Threshold of thermal bistability in a microring

Light absorbed at the surface of a silicon ring heats it and moves its resonance to the red. The resonance then decides how much light enters the ring, and so how much heat is released. This page derives the input power above which this loop has two stable states at the same laser frequency and the same power.

1. Premises and conventions

(a) One travelling-wave mode of the ring couples to one bus waveguide. There is no backscattering and no second mode.

(b) The stored energy U decays at the total rate κ = ω₀/Q. Here ω₀ is the cold angular resonance frequency, met at vanishing input power, and Q is the loaded quality factor. The rate κ contains the coupling rate κ_e to the bus and the surface absorption rate κ_a. The fractions are η_e = κ_e/κ and η_a = κ_a/κ.

(c) Surface absorption is linear: the absorbed power is κ_a U, and all of it becomes heat in the ring. No other loss heats the ring.

(d) The ring has one temperature, which lies ΔT above its surroundings. It has heat capacity C and thermal resistance R_th to the surroundings.

(e) The hot resonance lies at ω_r = ω₀(1 − β ΔT) with β > 0. The quantities κ, κ_e, κ_a, β, C and R_th depend on neither temperature nor power.

(f) The optical field has its stationary value for the temperature of each instant.

The laser has angular frequency ω_L and power P in the bus. Shifts are counted positive towards the red, in units of the half linewidth κ/2:

d = (ω₀ − ω_L)/(κ/2)   cold detuning of the laser
y = (ω₀ − ω_r)/(κ/2) = 2Qβ ΔT   thermal shift of the resonance
u = d − y   detuning of the laser from the hot resonance

The last form of y follows from ω₀/κ = Q. Positive u means that the laser lies to the red of the hot resonance.

2. From input power to heat

Let a be the mode amplitude in the frame rotating with the laser, with |a|² = U, and let s be the input amplitude, with |s|² = P. The coupled-mode equation is

da/dt = [i(ω_L − ω_r) − κ/2] a + √κ_e s.

Setting da/dt = 0 and taking the squared modulus gives

U = κ_e P / [(κ/2)² + (ω_L − ω_r)²].

Since ω_L − ω_r = −(κ/2)u, the absorbed power is

P_abs = κ_a U = 4 η_e η_a P / (1 + u²).   (1)

As a function of ω_L at fixed ω_r, this is a Lorentzian of full width κ at half maximum. The half linewidth is therefore κ/2, as used in the definitions above.

3. The self-consistent shift

The heat balance of the ring is

C dΔT/dt = P_abs − ΔT/R_th.

Multiply by 2Qβ R_th, write τ = R_th C, and insert (1):

τ dy/dt = −y + p/[1 + (d − y)²],   (2)

p = 8 Q β R_th η_e η_a P.   (3)

A stationary state obeys

y = p/[1 + (d − y)²].   (4)

When the laser sits on the hot resonance, u = 0 and y = p. So p is the on-resonance thermal shift in half linewidths, and p/2 is the same shift in full linewidths.

4. Counting the stationary states

Equation (4) is a cubic in y, but it need not be solved. Use u as the parameter. Each u gives one shift, y = p/(1 + u²), and one cold detuning,

d(u) = u + p/(1 + u²).   (5)

The number of stationary states at a given d is the number of values u that satisfy (5). The slope is

d′(u) = 1 − p g(u),   g(u) = 2u/(1 + u²)².   (6)

For u ≤ 0, g is not positive and the slope is at least 1. For u > 0, use

g′(u) = 2(1 − 3u²)/(1 + u²)³.

Thus g rises from 0 up to u = 1/√3 and then falls towards 0. Its maximum is

g(1/√3) = (2/√3)/(4/3)² = 3√3/8.

The slope (6) can become negative if and only if p exceeds the inverse of this maximum:

p_c = 8/(3√3) ≈ 1.540.   (7)

There are three cases.

p < p_c: the slope is positive everywhere. Since d(u) runs from −∞ to +∞, each detuning has one stationary state.

p = p_c: the slope vanishes at the single point u = 1/√3 and is positive elsewhere. The function d(u) still increases strictly, so each detuning still has one state.

p > p_c: the equation p g(u) = 1 has two solutions, u₁ < 1/√3 < u₂. The function d(u) rises up to u₁, falls between u₁ and u₂, and rises again. For d(u₂) < d < d(u₁) there are three stationary states, one on each piece.

A falling piece appears only in the uppermost of the three curves, which show d(u) from (5) for p = p_c/2, p = p_c and p = 3.60. The horizontal line at the fixed cold detuning d = 3 meets this curve at three values of u, but each of the other two curves only once.

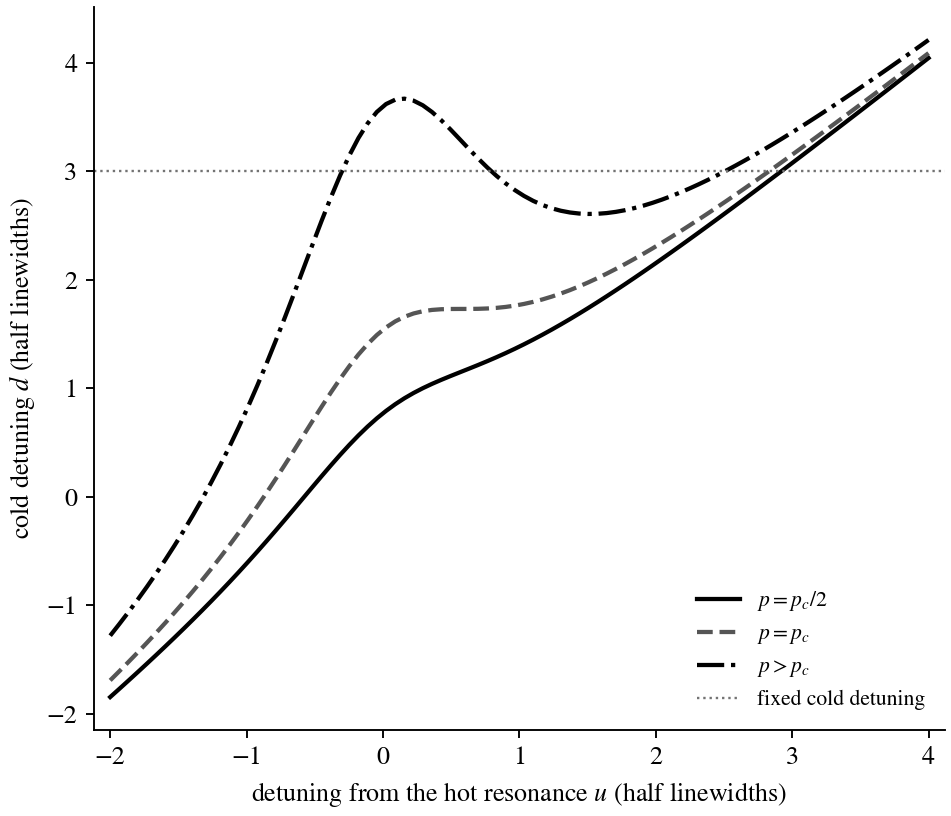

5. Two of the three states are stable

Let δy be a small deviation from a stationary state at fixed d. Linearising (2) gives

τ dδy/dt = [−1 + 2pu/(1 + u²)²] δy = −d′(u) δy.

A state with d′(u) > 0 is stable, and a state with d′(u) < 0 is unstable. In the three-state interval the outer two states are therefore stable and the middle one is unstable. This is bistability, and it requires p > p_c together with a detuning inside the interval.

The interval also fixes the hysteresis. Let the laser be swept slowly compared with the thermal relaxation. A sweep towards the red follows the hot branch up to d(u₁), where that branch ends and the ring drops to the cold branch. A sweep towards the blue follows the cold branch down to d(u₂), where the ring jumps to the hot branch.

6. Reading the threshold correctly

In full linewidths, condition (7) reads

on-resonance thermal shift > 4/(3√3) ≈ 0.770 full linewidths.

This is the shift reached with the laser on the hot resonance. The critical point itself lies at u = 1/√3, to the red of the hot resonance. There the shift is smaller:

y_c = p_c/(1 + 1/3) = 2/√3,   d_c = u + y_c = √3.

So the actual shift at the critical point is 1/√3 ≈ 0.577 full linewidths.

The cubic confirms this point. With p = p_c and d = √3, equation (4) becomes

y[1 + (√3 − y)²] − 8/(3√3) = (y − 2/√3)³ = 0.

All three roots coincide at y = 2/√3, where the three states merge.

Setting p = p_c in (3) gives the threshold power in the bus:

P_th = 1/(3√3 Q β R_th η_e η_a).   (8)

At fixed fractions η_e and η_a, doubling Q halves the threshold power.

7. Numerical illustration

Take a model silicon ring with loaded Q = 100000 and a cold resonance at the vacuum wavelength 1550 nm. The assumed parameters are:

β = 4.5 × 10⁻⁵ per K
R_th = 20 K/mW
η_e = 0.5 (critical coupling)
η_a = 0.2

The results below belong to this model.

The full linewidth is c/(λ₀Q) = 1.93 GHz, where λ₀ is the cold resonance wavelength. At threshold the on-resonance shift is 1.49 GHz, which corresponds to a temperature rise of p_c/(2Qβ) = 0.171 K. Equation (8) gives

P_th = 0.0214 mW.

Now set the bus power to 0.05 mW. Equation (3) gives p = 3.60, which is above p_c. Solving p g(u) = 1 gives u₁ = 0.145 and u₂ = 1.52. By (5), the interval of bistability is

2.61 < d < 3.67,

and its width is 1.03 GHz in laser frequency.

Park the laser at d = 3, inside this interval. This is 2.90 GHz to the red of the cold resonance. Equation (4) then has three solutions:

cold state, stable: y = 0.495, ΔT = 0.0550 K
middle state, unstable: y = 2.20, ΔT = 0.245 K
hot state, stable: y = 3.30, ΔT = 0.367 K

A slow sweep from the far blue side arrives in the hot state, and a slow sweep from the far red side arrives in the cold state. At the same laser frequency and bus power, the absorbed power in the two stable states differs by the factor 6.67, because ΔT = R_th P_abs in a stationary state.